\section*{Latch-up voltage of a floating-body transistor}

\subsection*{Premises and conventions}

I treat an n-channel transistor whose p-type body has no contact. Source, body and drain form a parasitic npn bipolar transistor: the source is the emitter, the body is the base and the drain is the collector. All currents below are magnitudes, counted positive when electrons flow from source to drain. I write $V$ for the reverse voltage of the drain--body junction and $v\ge 0$ for the forward voltage of the body--source junction, so that
\begin{equation}
V_{DS}=V+v .
\label{eq:vds}
\end{equation}

The derivation rests on these premises.

\begin{enumerate}
\item The source--body junction carries a current $I_E(v)$ that is continuous, starts from $I_E(0)=0$ and increases with $v$ without bound. A constant fraction $\alpha$ of it, with $0<\alpha<1$, arrives at the drain junction as electrons. The remainder $(1-\alpha)I_E$ consumes holes of the body, through recombination and through hole injection into the source.
\item The gate sets a surface-channel current $I_{ch}\ge 0$, which also enters the high-field region at the drain. A thermal generation current $I_0>0$ supplies further electrons to that region and leaves one hole in the body for each of them. I hold $I_{ch}$ and $I_0$ constant when $V$ and $v$ change.
\item Every electron current entering the high-field region is multiplied by the same factor
\begin{equation}
M(V)=\frac{1}{1-(V/V_B)^n},\qquad 0\le V<V_B,\quad n>0 ,
\label{eq:miller}
\end{equation}
where $V_B$ is the voltage at which $M$ diverges. The holes made by the avalanche all flow into the body.
\item The drain junction injects no electrons into the body, and series resistance is left out.
\item The currents follow the junction voltages without delay. The stored hole charge $Q$ of the body increases with $v$, both at fixed $V$ and at fixed $V_{DS}$.
\end{enumerate}

I first hold $V$ fixed, which means that the drain drive $V_{DS}$ follows $v$ according to \eqref{eq:vds}. I define $V_{latch}$ as the lowest $V$ at which the body then has no steady state. The case of fixed $V_{DS}$ comes afterwards, because the two are not equivalent.

\subsection*{Hole balance of the body}

The electron current entering the high-field region is $\alpha I_E+I_{ch}+I_0$. Multiplication turns one entering electron into $M$ leaving electrons on average, so it makes $M-1$ holes. To these I add the one hole left by each thermally generated electron. The hole current into the body is therefore
\begin{equation}
(M-1)(\alpha I_E+I_{ch}+I_0)+I_0=(M-1)(\alpha I_E+I_{ch})+MI_0 .
\end{equation}
The loss is $(1-\alpha)I_E$. Charge conservation gives
\begin{equation}
\frac{dQ}{dt}=(M-1)(\alpha I_E+I_{ch})+MI_0-(1-\alpha)I_E .
\end{equation}
The terms in $I_E$ combine, since $(M-1)\alpha-(1-\alpha)=\alpha M-1$. Hence
\begin{equation}
\frac{dQ}{dt}=(\alpha M-1)I_E+S,\qquad S=(M-1)I_{ch}+MI_0 .
\label{eq:balance}
\end{equation}
Because $M\ge 1$ and $I_0>0$, the seed current $S$ is positive.

\subsection*{Why the threshold is $\alpha M=1$}

At fixed $V$ both $M$ and $S$ are constants, and two cases cover all possibilities.

If $\alpha M<1$, setting \eqref{eq:balance} to zero gives one steady current,
\begin{equation}
I_E=\frac{S}{1-\alpha M}.
\label{eq:steady}
\end{equation}
It exists because $I_E(v)$ takes every positive value, and it is unique because $I_E$ increases with $v$. If $I_E$ lies above this value, $dQ/dt$ is negative; then $Q$, $v$ and $I_E$ fall. If it lies below, they rise. The steady state is stable.

If $\alpha M\ge 1$, the first term of \eqref{eq:balance} is not negative, so $dQ/dt\ge S>0$. No steady state exists. At equality the charge grows at the constant rate $S$. Beyond equality the growth rate rises with $I_E$ itself, which is regeneration.

To see the change of behaviour in time, I take the special case $I_E=Q/\tau$ with a constant charge-control time $\tau$ and $Q(0)=0$. With $g=\alpha M-1$ the solution of \eqref{eq:balance} is
\begin{equation}
Q(t)=\frac{S\tau}{g}\left(e^{gt/\tau}-1\right).
\label{eq:time}
\end{equation}
For $g<0$ it saturates at $S\tau/|g|$, which agrees with \eqref{eq:steady}. For $g\to 0$ it becomes $St$, and for $g>0$ it grows exponentially.

The same threshold follows from counting round trips. A hole current $J$ supplied to the body sustains an injected current $J/(1-\alpha)$. Of this, $\alpha J/(1-\alpha)$ reaches the drain, where it makes the new hole current $GJ$ with
\begin{equation}
G=\frac{\alpha(M-1)}{1-\alpha},\qquad G-1=\frac{\alpha M-1}{1-\alpha}.
\end{equation}
The second relation shows that $G=1$ and $\alpha M=1$ are the same condition. For $G<1$ the successive rounds sum to
\begin{equation}
\sum_{k=0}^{\infty}G^k=\frac{1}{1-G}=\frac{1-\alpha}{1-\alpha M}.
\label{eq:series}
\end{equation}
Multiplying this by the first-round injection $S/(1-\alpha)$ returns \eqref{eq:steady}.

\subsection*{Solving for the voltage}

From \eqref{eq:miller},
\begin{equation}
\frac{dM}{dV}=\frac{nV^{n-1}}{V_B^n}\,M^2>0\qquad (0<V<V_B).
\label{eq:slope}
\end{equation}
Thus $\alpha M$ rises continuously from $\alpha<1$ at $V=0$ and diverges as $V\to V_B$. It passes through 1 once. There
\begin{equation}
\frac{\alpha}{1-(V/V_B)^n}=1
\quad\Longrightarrow\quad
\left(\frac{V}{V_B}\right)^n=1-\alpha ,
\end{equation}
and the positive root is
\begin{equation}
\boxed{\,V_{latch}=V_B(1-\alpha)^{1/n}\,}
\label{eq:latch}
\end{equation}
This is a drain--body voltage. The multiplication needed at this point is $M=1/\alpha$.

Taking the logarithm of \eqref{eq:latch} and differentiating at fixed $V_B$ and $n$ gives the sensitivity to the bipolar gain:
\begin{equation}
\frac{1}{V_{latch}}\frac{\partial V_{latch}}{\partial\alpha}=-\frac{1}{n(1-\alpha)} .
\label{eq:sens}
\end{equation}
A larger gain lowers the latch-up voltage, and a given small change of $\alpha$ has more relative effect the closer $\alpha$ is to 1.

The ratio $V_{latch}/V_B$ is plotted against $\alpha$, with $n$ held at 2, 4 and 6 for the three curves. Each curve falls as $\alpha$ grows and drops steeply near $\alpha=1$. At the same $\alpha$, a larger exponent leaves the latch-up voltage closer to $V_B$.

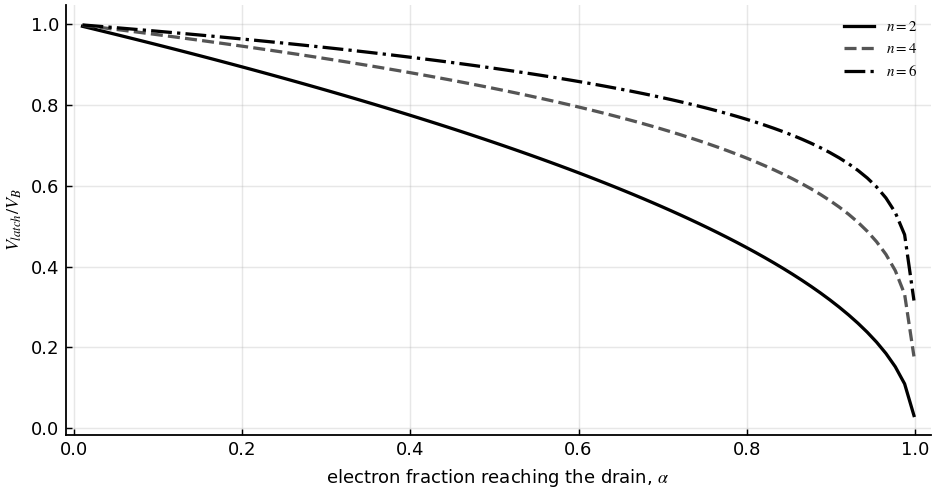

\subsection*{Drain current below the threshold}

The drain collects all multiplied electrons, $I_D=M(\alpha I_E+I_{ch}+I_0)$. In steady state the floating body takes no net current, so also $I_D=I_E+I_{ch}$. Inserting \eqref{eq:steady} into the latter,
\begin{equation}
I_D=\frac{(M-1)I_{ch}+MI_0+(1-\alpha M)I_{ch}}{1-\alpha M}
=\frac{M\left[(1-\alpha)I_{ch}+I_0\right]}{1-\alpha M}.
\label{eq:idm}
\end{equation}
I divide numerator and denominator by $M$ and use $1/M=1-(V/V_B)^n$. The denominator becomes
\begin{equation}
\frac{1}{M}-\alpha=(1-\alpha)-\left(\frac{V}{V_B}\right)^n
=(1-\alpha)\left[1-\left(\frac{V}{V_{latch}}\right)^n\right],
\end{equation}
where the last step uses $V_B^n(1-\alpha)=V_{latch}^n$. Therefore
\begin{equation}
I_D=\frac{I_{ch}+I_0/(1-\alpha)}{1-(V/V_{latch})^n},\qquad V<V_{latch}.
\label{eq:id}
\end{equation}
The floating body keeps the form of the multiplication law and its exponent, but replaces $V_B$ by $V_{latch}$. It also raises the weight of the thermal current by $1/(1-\alpha)$.

\subsection*{What changes when $V_{DS}$ is held fixed}

Now $V=V_{DS}-v$, so a rising body voltage reduces the drain--body voltage. I call the right-hand side of \eqref{eq:balance} $F(v)$. A steady state requires $(1-\alpha M)I_E=S>0$, hence $\alpha M<1$ and $V<V_{latch}$. The voltage \eqref{eq:latch} is thus a ceiling for the drain--body voltage of every steady state, whichever voltage is controlled.

Differentiating with $dV/dv=-1$,
\begin{equation}
F'(v)=-(1-\alpha M)\frac{dI_E}{dv}-\frac{dM}{dV}\left(\alpha I_E+I_{ch}+I_0\right).
\label{eq:fprime}
\end{equation}
At a steady state with $V>0$ the first term is not positive and the second is negative, so $F'<0$. Since $Q$ increases with $v$, this state is stable. A continuous function that crosses zero downwards at each of its zeros has at most one zero. With constant $\alpha$ and constant $I_{ch}$ there are therefore no two coexisting current states at one $V_{DS}$: these premises give a regeneration threshold in $V$, but no hysteresis loop in $V_{DS}$.

\subsection*{Numerical illustration}

I take a model silicon-on-insulator transistor with $\alpha=$ 0.95 and $n=$ 4. The breakdown voltage is an assumed $V_B=$ 6~V. Equation \eqref{eq:latch} gives
\begin{equation}
\frac{V_{latch}}{V_B}=0.473,\qquad V_{latch}=2.84\ \mathrm{V},
\end{equation}
with $M=$ 1.053 at the threshold. By \eqref{eq:sens}, a small increase $\delta\alpha$ lowers $V_{latch}$ by the fraction 5~$\delta\alpha$.

For a working point I set $V$ to 0.9 of $V_{latch}$, that is 2.55~V. I assume a channel current $I_{ch}=$ 1~nA and a thermal current $I_0=$ 1~pA. The multiplication factor is 1.034, and \eqref{eq:id} gives $I_D=$ 2.97~nA. The injected current is $I_E=I_D-I_{ch}=$ 1.97~nA.

To convert to a drain--source voltage I add the emitter law $I_E=I_s[\exp(ev/k_BT)-1]$, where $e$ is the elementary charge, with $T=$ 300~K and an assumed $I_s=$ 0.001~pA. It gives
\begin{equation}
v=\frac{k_BT}{e}\ln\left(1+\frac{I_E}{I_s}\right)=0.375\ \mathrm{V},
\qquad V_{DS}=V+v=2.93\ \mathrm{V}.
\end{equation}
This $V_{DS}$ exceeds $V_{latch}$ although the state is steady, because $V$ itself lies below $V_{latch}$. The voltage to compare with \eqref{eq:latch} is the one across the drain--body junction. These values belong to the model with the stated parameters.